\section*{Raman-weighted laser heating of a suspended membrane: a two-ring model}

A laser focused on a suspended membrane acts as heater and thermometer at once. The absorbed light raises the temperature, and the Raman line of the scattered light reports a mean of that temperature over the spot. Consider a disc of radius $R$, thickness $t$ and thermal conductivity $k$, with a cold rim and a centred Gaussian spot of $1/e^2$ intensity radius $w$. For $w\ll R$ the mean rise is
\begin{equation}
\bar T=\theta\Lambda,\qquad \theta=\frac{P}{2\pi kt},\qquad \Lambda=\ln\frac{R}{w}+\frac{\gamma_E}{2},
\label{eq:result}
\end{equation}
where $P$ is the absorbed power and $\gamma_E$ is Euler's constant, 0.5772. We obtain this result from a network of two nodes and two resistors, and then compare the network with the continuous disc.

\subsection*{Premises}

The state is steady, and heat flows by Fourier's law with a constant conductivity that is isotropic in the plane. The temperature is uniform through the thickness, and the faces lose no heat. The symbol $T$ denotes the rise above the rim temperature, so $T(R)=0$. Heat is released where the light is absorbed, with a power per unit area
\begin{equation}
q(r)=\frac{2P}{\pi w^2}\,e^{-2r^2/w^2},
\label{eq:source}
\end{equation}
whose integral over the whole plane is $P$.

Each area element emits a Raman line whose shift is linear in the local temperature. Its collected strength is proportional to the local laser intensity, with a factor independent of temperature and position. The centroid of the summed line therefore measures
\begin{equation}
\bar T=\frac{\int_0^R T(r)\,q(r)\,r\,dr}{\int_0^R q(r)\,r\,dr}.
\label{eq:weight}
\end{equation}
The same profile thus distributes the heat and weights the reading.

\subsection*{One ring}

Let all the power enter on a circle of radius $a$. No heat flows inside the circle, so the interior is isothermal. Outside it, the power $P$ crosses every circle of radius $r$, which gives $-2\pi rkt\,dT/dr=P$. Integration from the rim yields
\begin{equation}
T(r)=\theta\,\ln\frac{R}{\max(r,a)}.
\label{eq:ring}
\end{equation}
An annulus is thus a thermal resistor of value $\ln(r_{\rm out}/r_{\rm in})/(2\pi kt)$. A probe on the same ring reads $\theta\ln(R/a)$, which already has the prefactor and the dependence on $R$ of Eq.~\eqref{eq:result}. With one ring, however, the reading equals the centre temperature. A model that separates the two needs at least two rings.

\subsection*{Two rings}

Take rings of radii $a_1<a_2<R$. Each absorbs $P/2$ and supplies half the Raman signal. One resistor joins the rings, and a second joins the outer ring to the rim:
\begin{equation}
\rho_{12}=\frac{\ln(a_2/a_1)}{2\pi kt},\qquad \rho_2=\frac{\ln(R/a_2)}{2\pi kt}.
\label{eq:resistors}
\end{equation}
The first carries $P/2$ and the second carries $P$, so the node temperatures are
\begin{equation}
T_2=P\rho_2,\qquad T_1=T_2+\tfrac12P\rho_{12}.
\label{eq:nodes}
\end{equation}
The centre is at $T_1$, and the reading is $\bar T=(T_1+T_2)/2=P(\rho_2+\rho_{12}/4)$. In terms of the radii,
\begin{equation}
\frac{T_1}{\theta}=\frac12\ln\frac{R}{a_1}+\frac12\ln\frac{R}{a_2},\qquad
\frac{\bar T}{\theta}=\frac14\ln\frac{R}{a_1}+\frac34\ln\frac{R}{a_2}.
\label{eq:two}
\end{equation}
The weights $1/4$ and $3/4$ follow from counting. There are four equally weighted pairs of a heated ring and a probed ring. By Eq.~\eqref{eq:ring} each pair contributes through its larger radius, and in three of the four pairs that radius is $a_2$.

\subsection*{Ring radii from the beam profile}

The same counting applies to the Gaussian spot when it is divided into thin rings. Superposition of Eq.~\eqref{eq:ring} gives
\begin{equation}
T(0)=\theta\left\langle\ln\frac{R}{r}\right\rangle,\qquad
\bar T=\theta\left\langle\ln\frac{R}{r_>}\right\rangle .
\label{eq:averages}
\end{equation}
Here $r$ is a radius drawn with the weight of the beam, and $r_>$ is the larger of two such radii drawn independently. In the limit $w\ll R$ the averages extend over the whole plane.

The variable $u=2r^2/w^2$ has the probability density $e^{-u}$. The larger of two independent values has the cumulative distribution $(1-e^{-u})^2$, and hence the density $2e^{-u}-2e^{-2u}$. The integral
\begin{equation}
\int_0^\infty e^{-bu}\ln u\,du=-\frac{\gamma_E+\ln b}{b},\qquad b>0,
\end{equation}
gives $\langle\ln u\rangle=-\gamma_E$ and $\langle\ln u_>\rangle=\ln2-\gamma_E$. Since $\ln(r/w)=\tfrac12\ln(u/2)$,
\begin{equation}
\left\langle\ln\frac{r}{w}\right\rangle=-\frac{\gamma_E+\ln2}{2},\qquad
\left\langle\ln\frac{r_>}{w}\right\rangle=-\frac{\gamma_E}{2}.
\label{eq:moments}
\end{equation}
A single ring of radius $we^{-\gamma_E/2}$ reproduces the second average but misses the first. Two rings reproduce both if
\begin{equation}
\frac12\ln\frac{a_1}{w}+\frac12\ln\frac{a_2}{w}=-\frac{\gamma_E+\ln2}{2},\qquad
\frac14\ln\frac{a_1}{w}+\frac34\ln\frac{a_2}{w}=-\frac{\gamma_E}{2}.
\end{equation}
Subtracting the first condition from the second gives $\tfrac14\ln(a_2/a_1)=\tfrac12\ln2$, so
\begin{equation}
a_2=\sqrt2\,e^{-\gamma_E/2}\,w,\qquad a_1=\frac{a_2}{4}.
\label{eq:radii}
\end{equation}
These radii are fixed by the beam and contain none of $R$, $k$, $t$ or $P$. One pair therefore serves every disc with $w\ll R$. Inserting it in Eq.~\eqref{eq:nodes} solves the model:
\begin{equation}
T_1=\theta\left(\Lambda+\tfrac12\ln2\right),\qquad
T_2=\theta\left(\Lambda-\tfrac12\ln2\right).
\label{eq:solved}
\end{equation}
The mean of the two nodes is $\theta\Lambda$, which is Eq.~\eqref{eq:result} with no remainder. For $w\ll R$ the centre is hotter than the reading by $\tfrac12\theta\ln2$, independently of $R$.

\subsection*{Comparison with the continuous disc}

Now keep the Gaussian source and a finite radius, and set $U=2R^2/w^2$. The power absorbed inside radius $r$ must cross that circle:
\begin{equation}
-2\pi rkt\,\frac{dT}{dr}=P\left(1-e^{-u}\right).
\label{eq:balance}
\end{equation}
With the exponential integral $E_1(x)=\int_x^\infty e^{-s}\,ds/s$, integration from the rim gives
\begin{equation}
T(r)=\theta\left[\ln\frac{R}{r}+\frac{E_1(U)-E_1(u)}{2}\right].
\label{eq:profile}
\end{equation}
The identity
\begin{equation}
\int_0^x\frac{1-e^{-s}}{s}\,ds=\ln x+\gamma_E+E_1(x)
\label{eq:ein}
\end{equation}
then gives the centre value $T(0)=T_1+\tfrac12\theta E_1(U)$.

For the reading, integrate the numerator of Eq.~\eqref{eq:weight} by parts in $u$ and use Eq.~\eqref{eq:balance}. The boundary terms vanish because $T(R)=0$ and because the enclosed power is zero at the centre. Writing $(1-e^{-u})^2=2(1-e^{-u})-(1-e^{-2u})$ and applying Eq.~\eqref{eq:ein} twice, we find
\begin{equation}
\bar T_{\rm disc}=\frac{\theta}{2(1-e^{-U})}\int_0^U\frac{(1-e^{-u})^2}{u}\,du
=\theta\,\frac{\Lambda+\delta}{1-e^{-U}},
\label{eq:disc}
\end{equation}
where $\delta=E_1(U)-\tfrac12E_1(2U)$. Because $E_1$ is positive and decreasing, and $E_1(U)<e^{-U}/U$, we have $0<\delta<e^{-U}/U$. The relative difference between disc and network is
\begin{equation}
\frac{\bar T_{\rm disc}}{\theta\Lambda}-1=\frac{e^{-U}+\delta/\Lambda}{1-e^{-U}}.
\label{eq:error}
\end{equation}
It vanishes as $e^{-2R^2/w^2}$ when $R/w$ grows. It amounts to 1.4\,\% at $R/w=3/2$ and to 0.037\,\% at $R/w=2$.

\subsection*{A silicon membrane in numbers}

Take a silicon membrane 200 nm thick over a circular opening of diameter 100 $\mu$m, so that $R$ is 50 $\mu$m. The model assigns to it the compiled conductivity of bulk silicon, 130 W/(m\,K) (Ioffe Institute, temperature not stated). We assume a spot radius $w$ of 1 $\mu$m and an absorbed power of 1 mW. The temperatures below are those of this model.

The temperature scale $\theta$ is 6.12 K, and $\Lambda$ is 4.201. The rings have radii of 0.265 $\mu$m and 1.06 $\mu$m. The resistances $\rho_{12}$ and $\rho_2$ are 8.49 K/mW and 23.6 K/mW. Outside both rings the network model has the profile $\theta\ln(R/r)$. The table compares it with Eqs.~\eqref{eq:profile} and \eqref{eq:disc}.

\begin{center}
\begin{tabular}{lcc}
\hline
Temperature rise (K) & Two rings & Continuous disc \\
\hline
Centre & 27.84 & 27.84 \\
At $r=a_1$ & 27.84 & 27.42 \\
At $r=a_2$ & 23.59 & 23.49 \\
At $r=3w$ & 17.22 & 17.22 \\
Raman reading & 25.71 & 25.71 \\
\hline
\end{tabular}
\end{center}

The two descriptions agree at the centre, at $r=3w$ and in the reading. At the rings themselves, where the network concentrates the heat, it lies above the continuous profile.

The radius $r$ runs along a logarithmic axis in the figure, which shows both temperature profiles in and around the spot for $w$ = 1 $\mu$m, $R$ = 50 $\mu$m and $P$ = 1 mW. The network replaces the smooth profile by three straight segments, which lie above it at the rings and dip below it between them; outside the spot both profiles follow $\theta\ln(R/r)$. The Raman reading of 25.71 K lies midway between the two node temperatures, 2.1 K below the centre.

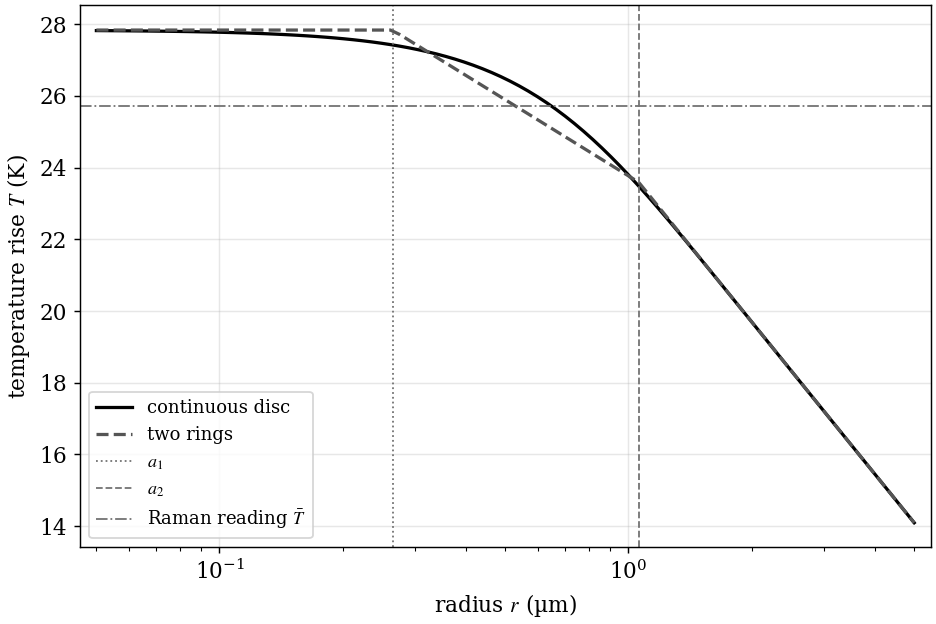

\subsection*{From a reading to a conductivity}

Solving Eq.~\eqref{eq:result} for the conductivity gives
\begin{equation}
k=\frac{P}{2\pi t\,\bar T}\left(\ln\frac{R}{w}+\frac{\gamma_E}{2}\right).
\label{eq:invert}
\end{equation}
For a membrane of unknown conductivity with the same geometry and absorbed power, a made-up reading of 40 K yields 83.6 W/(m\,K). Treating that reading as the centre temperature would replace $\Lambda$ by $\Lambda+\tfrac12\ln2$. The result would be 90.5 W/(m\,K), too high by 8.3\,\%. Inserting the $1/e$ intensity radius $w/\sqrt2$ in place of $w$ produces the same error.

At a fixed reading, the logarithmic sensitivities of the extracted conductivity are
\begin{equation}
\frac{\partial\ln k}{\partial\ln P}=1,\qquad
\frac{\partial\ln k}{\partial\ln t}=-1,\qquad
\frac{\partial\ln k}{\partial\ln w}=-\frac{1}{\Lambda}.
\end{equation}
In this geometry, a small relative error in absorbed power or thickness therefore changes $k$ by 4.2 times as much as the same relative error in spot radius.